\section*{Flux order and vacant sites: chlorine etching of germanium in a via}

Chlorine atoms reach a germanium surface with local flux $\Gamma$, counted as arrivals per area and time and including atoms that have already bounced elsewhere. The surface has $n_s$ sites per area, and a fraction $\theta$ of them holds chlorine. The model rests on these premises:
\begin{itemize}
\item An atom that arrives at a vacant site reacts with probability $s_0$ and fills that site. An atom that arrives at a filled site is reflected.
\item Chlorine leaves in the etch product at the first-order rate $k n_s\theta$ per area. Each departure restores a vacant site.
\item Each germanium atom removed carries away $\nu$ chlorine atoms. The solid holds $n_{\mathrm{Ge}}$ germanium atoms per volume.
\item Temperature is fixed, no ions arrive, and $s_0$, $k$, $n_s$ and $\nu$ do not depend on flux. The coverage is steady.
\end{itemize}
The etch rate, as depth per time, is therefore
\begin{equation}
R=\frac{k n_s\theta}{\nu n_{\mathrm{Ge}}}.
\label{eq:rate}
\end{equation}

\subsection*{Problem 1. Coverage and reaction probability}

Find the steady coverage and the probability $s$ that an arriving chlorine atom reacts.

\paragraph{Solution.}
Uptake balances loss:
\begin{equation}
s_0\Gamma(1-\theta)=k n_s\theta .
\label{eq:balance}
\end{equation}
Define the dimensionless flux $x=s_0\Gamma/(k n_s)$. The balance becomes $x(1-\theta)=\theta$, so
\begin{equation}
\theta=\frac{x}{1+x},\qquad 1-\theta=\frac{1}{1+x}.
\label{eq:theta}
\end{equation}
The reaction probability is the uptake divided by the arrivals:
\begin{equation}
s=s_0(1-\theta)=\frac{s_0}{1+s_0\Gamma/(k n_s)} .
\label{eq:s}
\end{equation}
The flux in this expression is the local one. Two places in a feature that receive different fluxes have different reaction probabilities, even though they share the same $s_0$ and $k$.

\subsection*{Problem 2. The local flux order}

The flux order is the exponent $d\ln R/d\ln\Gamma$. Show that it equals the vacant-site fraction. Then find how two etch rates reveal the coverage when neither $s_0$ nor $k$ is known.

\paragraph{Solution.}
By \eqref{eq:rate}, $d\ln R=d\ln\theta$. Taking the logarithmic differential of \eqref{eq:balance} gives
\begin{equation}
d\ln\Gamma+d\ln(1-\theta)=d\ln\theta .
\end{equation}
Since $d\ln(1-\theta)=-\dfrac{\theta}{1-\theta}\,d\ln\theta$, the terms in $\theta$ combine to
\begin{equation}
d\ln\Gamma=\left(1+\frac{\theta}{1-\theta}\right)d\ln\theta=\frac{d\ln\theta}{1-\theta},
\end{equation}
and therefore
\begin{equation}
\boxed{\;\frac{d\ln R}{d\ln\Gamma}=1-\theta\;}
\label{eq:order}
\end{equation}
Extra flux raises the number of arrivals, but it also removes some of the vacant sites on which arrivals can react. The order falls from 1 on an empty surface to 0 on a full one.

For a finite change, multiply the local flux by a factor $g$. Equation \eqref{eq:theta} gives
\begin{equation}
\frac{R(g\Gamma)}{R(\Gamma)}=\frac{g(1+x)}{1+gx}=\frac{g}{1+(g-1)\theta},
\label{eq:finite}
\end{equation}
where $\theta$ is the coverage before the change. With $\rho$ for this ratio of rates,
\begin{equation}
\theta=\frac{g/\rho-1}{g-1}.
\label{eq:twopoint}
\end{equation}
Two rates at a known flux ratio thus fix the coverage, and with it the local order.

\subsection*{Problem 3. The flux at the floor of a via}

A cylindrical via has inert sidewalls that reflect chlorine diffusely. Germanium is exposed at its floor, whose area equals that of the mouth. Gas atoms do not collide with each other inside the via. The flux entering the mouth is $\Gamma_0$. An atom entering at the mouth reaches the floor before it escapes with probability $W$, and an atom reflected from the floor escapes before it returns with the same probability $W$. Treat the floor as uniform and find its flux $\Gamma_b$.

\paragraph{Solution.}
Arrivals at the floor are either first arrivals or returns. A fraction $1-s$ of all arrivals is reflected, and a fraction $1-W$ of those comes back:
\begin{equation}
\Gamma_b=W\Gamma_0+(1-s)(1-W)\Gamma_b .
\end{equation}
Solving for the floor flux gives
\begin{equation}
\frac{\Gamma_b}{\Gamma_0}=\frac{W}{W+(1-W)s}.
\label{eq:floor}
\end{equation}
For $0<W<1$ and $s>0$ the floor receives less flux than the mouth. Its coverage is then lower than that of an open area under $\Gamma_0$.

The probability $s$ itself depends on $\Gamma_b$. Let $x_0$ and $x_b$ be the dimensionless fluxes for $\Gamma_0$ and $\Gamma_b$. Inserting $s=s_0/(1+x_b)$ into \eqref{eq:floor} and clearing denominators yields
\begin{equation}
x_b^2+B x_b-x_0=0,\qquad B=1+\frac{(1-W)s_0}{W}-x_0 .
\end{equation}
The product of the two roots is $-x_0<0$, so one root is positive and the other negative. The physical root is
\begin{equation}
x_b=\frac{-B+\sqrt{B^2+4x_0}}{2}.
\label{eq:root}
\end{equation}

\subsection*{Problem 4. The order seen from the reactor}

A process engineer changes $\Gamma_0$, not $\Gamma_b$. Find the order $m=d\ln R_b/d\ln\Gamma_0$ of the floor etch rate $R_b$.

\paragraph{Solution.}
Write $J=s\Gamma_b$ for the chlorine uptake at the floor. Equation \eqref{eq:floor} then reads
\begin{equation}
W\Gamma_0=W\Gamma_b+(1-W)J .
\end{equation}
In steady state $J=k n_s\theta_b$, which is proportional to $R_b$. By \eqref{eq:order}, $d\ln J=(1-\theta_b)\,d\ln\Gamma_b$. Differentiating the flux balance and dividing by the balance itself gives
\begin{equation}
\frac{d\ln\Gamma_b}{d\ln\Gamma_0}=\frac{W+(1-W)s}{W+(1-W)s(1-\theta_b)} .
\label{eq:gain}
\end{equation}
The chain rule now yields
\begin{equation}
m=(1-\theta_b)\,\frac{W+(1-W)s}{W+(1-W)s(1-\theta_b)} .
\label{eq:mouth}
\end{equation}
For $0<W<1$ and $0<\theta_b<1$ the fraction exceeds 1. As the mouth flux rises, the floor fills, its reaction probability drops, and it consumes a smaller share of its arrivals. The floor flux therefore grows faster than in proportion to the mouth flux.

Let $\theta_0$ be the coverage of an open area under $\Gamma_0$. Since $\theta_b<\theta_0$,
\begin{equation}
m>1-\theta_b>1-\theta_0 .
\end{equation}
The floor rate has a higher order in $\Gamma_0$ than the open-area rate, so the ratio of floor rate to open-area rate rises with the mouth flux.

\subsection*{Problem 5. Chlorine etching germanium in a narrow via}

A via of diameter 40 nm runs through 480 nm of inert dielectric and ends on germanium. The germanium has receded by a depth that is small compared with both lengths. In a made-up calibration, an open germanium area under the flux $\Gamma_0$ etches at 0.5 nm/s, and under $2\Gamma_0$ at 0.6 nm/s. The model takes an assumed $s_0=$ 0.2 and the assumed transmission law
\begin{equation}
W=\frac{1}{1+cA},
\end{equation}
where $A$ is depth divided by diameter and the coefficient $c=$ 0.75 is assumed. Find the floor rate, its two flux orders, and the effect of doubling $\Gamma_0$.

\paragraph{Solution.}
\emph{Step 1: calibrate.} With $g=2$ and $\rho=$ 1.20, equation \eqref{eq:twopoint} gives $\theta_0=$ 0.667 for the open area. Hence $x_0=\theta_0/(1-\theta_0)=$ 2. By \eqref{eq:rate}, the rate at full coverage is $R_1/\theta_0=$ 0.750 nm/s, where $R_1$ is the first calibration rate. The values of $k$, $n_s$, $\nu$ and $n_{\mathrm{Ge}}$ are not needed separately.

\emph{Step 2: find the floor flux.} The aspect ratio is $A=$ 12, so $W=$ 0.100. Equation \eqref{eq:root} gives $x_b=$ 1.07.

\emph{Step 3: evaluate the surface.} Equations \eqref{eq:theta}, \eqref{eq:s}, \eqref{eq:order} and \eqref{eq:mouth} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Open area & Via floor \\
\hline
Local flux divided by $\Gamma_0$ & 1 & 0.535 \\
Coverage $\theta$ & 0.667 & 0.517 \\
Reaction probability $s$ & 0.0667 & 0.0966 \\
Order in local flux, $1-\theta$ & 0.333 & 0.483 \\
Order in mouth flux & 0.333 & 0.636 \\
Etch rate (nm/s) & 0.5 & 0.388 \\
\hline
\end{tabular}
\end{center}

\emph{Step 4: double the mouth flux.} Replacing $x_0$ by $2x_0$ in \eqref{eq:root} gives $x_b=$ 2.69. The local flux at the floor has grown by a factor of 2.51, and \eqref{eq:finite} turns this into a rate increase by a factor of 1.41. The floor now etches at 0.547 nm/s. The ratio of floor rate to open-area rate rises from 0.775 to 0.911.

\emph{Step 5: read the order correctly.} The vacant-site fraction at the floor is 0.483, and this is the order in the local flux. An engineer who varied the mouth flux slightly would find the order 0.636. Equating that number with the vacant fraction would give a coverage of 0.364 instead of 0.517. Equation \eqref{eq:gain} supplies the missing factor, 1.32, by which the floor flux responds more strongly than the mouth flux. These values belong to the model with its assumed $s_0$ and $W$.

Step 5 compares the orders at one mouth flux; the plot shows them over a range of $x_0$, with $s_0=$ 0.2 and $W=$ 0.100 held fixed and the calibration flux $x_0=$ 2 marked. All three orders fall as the mouth flux rises, and the floor's order in mouth flux stays above its vacant-site fraction, which in turn stays above that of the open area.

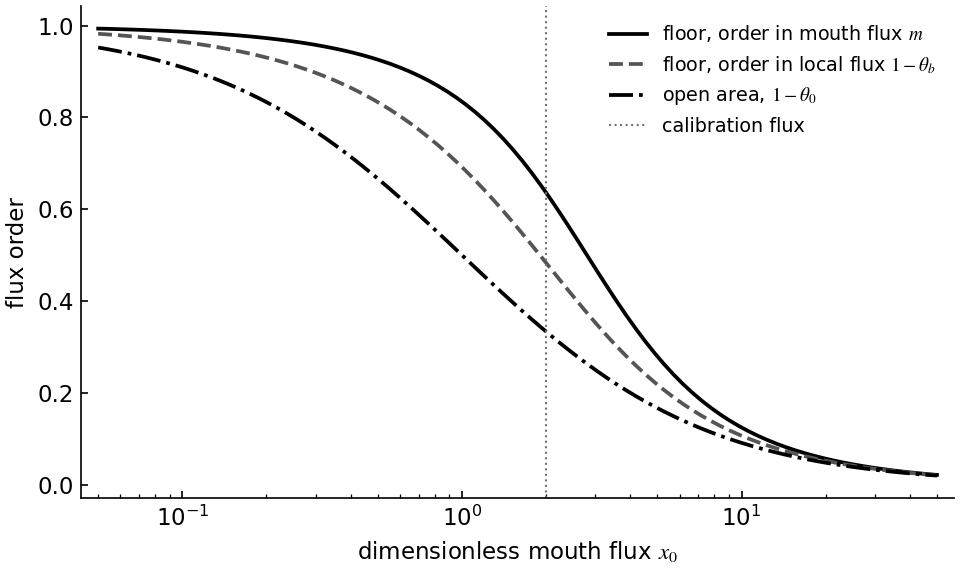

